\section*{Midpoint error of a half-capacitance dummy cell: limits and scaling}

\textbf{Problem.} Two bitlines, each of capacitance $C_b$, are precharged to $V_{DD}$. One is connected to a cell of capacitance $C_s$ holding $V_{DD}$ (a one) or $0$ (a zero). The other is connected to a dummy cell of capacitance $C_s/2$ holding $0$. Find how far the reference lies below the midpoint of the two data levels, its limiting forms and its crossovers, and evaluate them for a 1 V test array.

\textbf{Premises.} Capacitances are independent of voltage, charge sharing is complete, and leakage, coupling and switch charge are set to zero. The error $E=V_{\mathrm{mid}}-V_{\mathrm{ref}}$ is positive when the reference is below the midpoint.

\subsection*{(a) Levels and error}

A stored one leaves the bitline at $V_1=V_{DD}$. In the other two cases the initial charge $C_bV_{DD}$ is shared with an empty capacitor:
\begin{equation}
V_0=\frac{C_b}{C_b+C_s}V_{DD},\qquad
V_{\mathrm{ref}}=\frac{C_b}{C_b+C_s/2}V_{DD}.
\end{equation}
The midpoint is
\begin{equation}
V_{\mathrm{mid}}=\frac{V_1+V_0}{2}=\frac{C_b+C_s/2}{C_b+C_s}V_{DD}.
\end{equation}
On subtraction the numerator over the common denominator is $(C_b+C_s/2)^2-C_b(C_b+C_s)=C_s^2/4$. Hence
\begin{equation}
\boxed{E=\frac{V_{DD}\,C_s^2}{4(C_b+C_s)(C_b+C_s/2)}}
\end{equation}

\subsection*{(b) Dimensional analysis}

The four quantities $E,V_{DD},C_s,C_b$ contain two independent dimensions, voltage and capacitance, so two dimensionless groups remain:
\begin{equation}
\frac{E}{V_{DD}}=f(x),\qquad x=\frac{C_s}{C_b},\qquad
f(x)=\frac{x^2}{2(1+x)(2+x)}.
\end{equation}
$E$ is proportional to $V_{DD}$ at every supply voltage, so $V_{DD}$ has no crossover. Multiplying $C_s$ and $C_b$ by a common factor leaves $E$ unchanged.

For a parallel-plate capacitor of relative permittivity $\kappa$, area $A$ and dielectric thickness $t$, with fringing fields omitted,
\begin{equation}
C_s=\frac{\kappa\varepsilon_0A}{t},\qquad x=\frac{\kappa\varepsilon_0A}{tC_b}.
\end{equation}
The dummy has the same dielectric and thickness and the area $A/2$, which keeps its capacitance at $C_s/2$ as $\kappa$, $A$ or $t$ varies.

\subsection*{(c) Small and large regimes}

\textbf{Small $x$} (small $C_s$, $\kappa$ or $A$; large $C_b$ or $t$). Expanding $1/[(1+x)(1+x/2)]$ gives
\begin{equation}
E=\frac{V_{DD}}{4}\left(\frac{C_s}{C_b}\right)^2
\left[1-\frac{3C_s}{2C_b}+O(x^2)\right].
\end{equation}
\textbf{Large $x$} (large $C_s$, $\kappa$ or $A$; small $C_b$ or $t$). Dividing numerator and denominator by $x^2$ gives
\begin{equation}
E=\frac{V_{DD}}{2}\left[1-\frac{3C_b}{C_s}+O(x^{-2})\right].
\end{equation}
The two regimes are linked by the identity $f(2/x)=2f(x)/x^2$.

\textbf{Bounds.} The leading small-$x$ law exceeds $E$ by the relative amount $3x/2+x^2/2$. The law with its first correction lies below $E$, because
\begin{equation}
\left(1-\frac{3x}{2}\right)(1+x)\left(1+\frac{x}{2}\right)
=1-\frac{7x^2}{4}-\frac{3x^3}{4}<1 .
\end{equation}
Requiring a relative excess of at most $p$ gives
\begin{equation}
x\le x_p=\frac{-3+\sqrt{9+8p}}{2}.
\end{equation}
By the identity linking the regimes, the constant $V_{DD}/2$ meets the same tolerance for $x\ge 2/x_p$. For $p=0.1$ the two limits are $x=0.0652$ and $x=30.7$; between them neither leading law meets this tolerance.

The full error runs well below both leading laws where these intersect, and approaches one of them on either side. The figure shows $E/V_{DD}$ against the capacitance ratio $x$ on logarithmic axes, together with the two laws; since $f$ depends on $x$ alone, no other parameter has to be fixed.

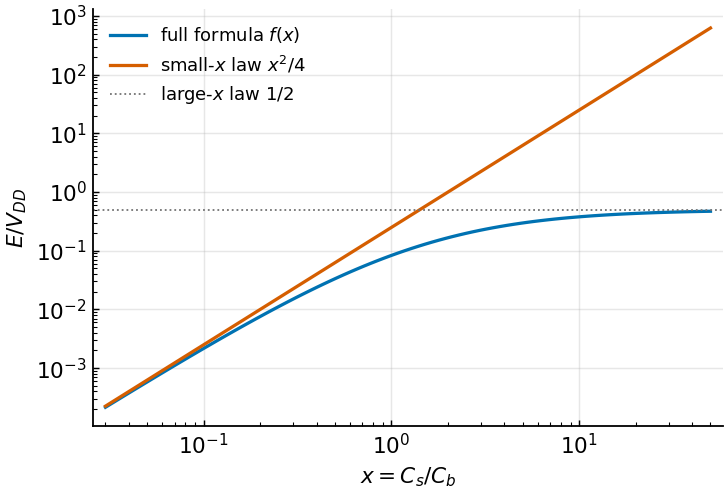

\subsection*{(d) Crossovers}

The leading laws meet where $x^2/4=1/2$, that is, at $x=\sqrt2$. The local exponent gives the same point:
\begin{equation}
s(x)=\frac{d\ln E}{d\ln x}=\frac{1}{1+x}+\frac{2}{2+x}.
\end{equation}
It falls from 2 to 0 as $x$ grows, and $s=1$ reduces to $x^2=2$. The exponent is $+s$ for $C_s$, $\kappa$ and $A$, and $-s$ for $C_b$ and $t$. With the other parameters held fixed, the crossovers are
\begin{equation}
C_s^*=\sqrt2\,C_b,\quad C_b^*=\frac{C_s}{\sqrt2},\quad
\kappa^*=\frac{\sqrt2\,tC_b}{\varepsilon_0A},\quad
A^*=\frac{\sqrt2\,tC_b}{\kappa\varepsilon_0},\quad
t^*=\frac{\kappa\varepsilon_0A}{\sqrt2\,C_b}.
\end{equation}

\subsection*{(e) Consequence for the sensing margins}

The margins for a zero and a one are
\begin{equation}
M_0=V_{\mathrm{ref}}-V_0=\frac{x\,V_{DD}}{(1+x)(2+x)},\qquad
M_1=V_1-V_{\mathrm{ref}}=\frac{x\,V_{DD}}{2+x}.
\end{equation}
Thus $M_0/M_1=1/(1+x)$, and the zero has the smaller margin. Relative to half the separation of the data levels, the error is
\begin{equation}
\eta=\frac{2E}{V_1-V_0}=\frac{x}{2+x}.
\end{equation}
It tends to $x/2$ for small $x$ and to 1 for large $x$; these two laws meet at $x=2$.

The derivative of $M_0$ has the sign of $2-x^2$. The zero margin therefore peaks at the crossover $x=\sqrt2$, with
\begin{equation}
M_{0,\max}=(3-2\sqrt2)V_{DD}.
\end{equation}
Beyond it, a larger storage capacitance reduces the zero margin.

Setting $E=0$ with a free dummy capacitance $C_d$ requires $C_b/(C_b+C_d)=V_{\mathrm{mid}}/V_{DD}$, so
\begin{equation}
C_d=\frac{C_bC_s}{2C_b+C_s}.
\end{equation}
This equals the series combination of $C_s/2$ and $C_b$. It tends to $C_s/2$ for small $x$ and to $C_b$ for large $x$.

\subsection*{(f) Numbers for the test array}

The model array has the assumed values $\kappa=40$, $A=0.2\ \mu\mathrm{m}^2$, $t=6$ nm and $C_b=60$ fF. They give $C_s=11.8$ fF and $x=0.197$, on the small-$x$ side of the crossover but outside the window of the leading law found in (c).

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Value (mV)\\
\hline
$E$, full formula & 7.36\\
$E$, leading small-$x$ law & 9.68\\
$E$, with first correction & 6.82\\
Zero margin $M_0$ & 74.8\\
One margin $M_1$ & 89.6\\
\hline
\end{tabular}
\end{center}

The relative error is $\eta=0.0896$. The dummy that removes the error has $C_d=5.37$ fF, compared with $C_s/2=5.90$ fF.

The crossovers, each with the other parameters fixed, are $C_s^*=84.9$ fF, $C_b^*=8.35$ fF, $\kappa^*=288$, $A^*=1.44\ \mu\mathrm{m}^2$ and $t^*=0.835$ nm.

Varying the permittivity alone in the model gives:

\begin{center}
\begin{tabular}{rrrr}
\hline
$\kappa$ & $x$ & $E$ (mV) & $M_0$ (mV)\\
\hline
10 & 0.0492 & 0.563 & 22.9\\
40 & 0.197 & 7.36 & 74.8\\
160 & 0.787 & 62.2 & 158\\
640 & 3.15 & 232 & 147\\
\hline
\end{tabular}
\end{center}

The error rises down the whole table. The zero margin falls between the last two rows, which lie on opposite sides of $x=\sqrt2$. Its largest possible value at this supply voltage is 172 mV.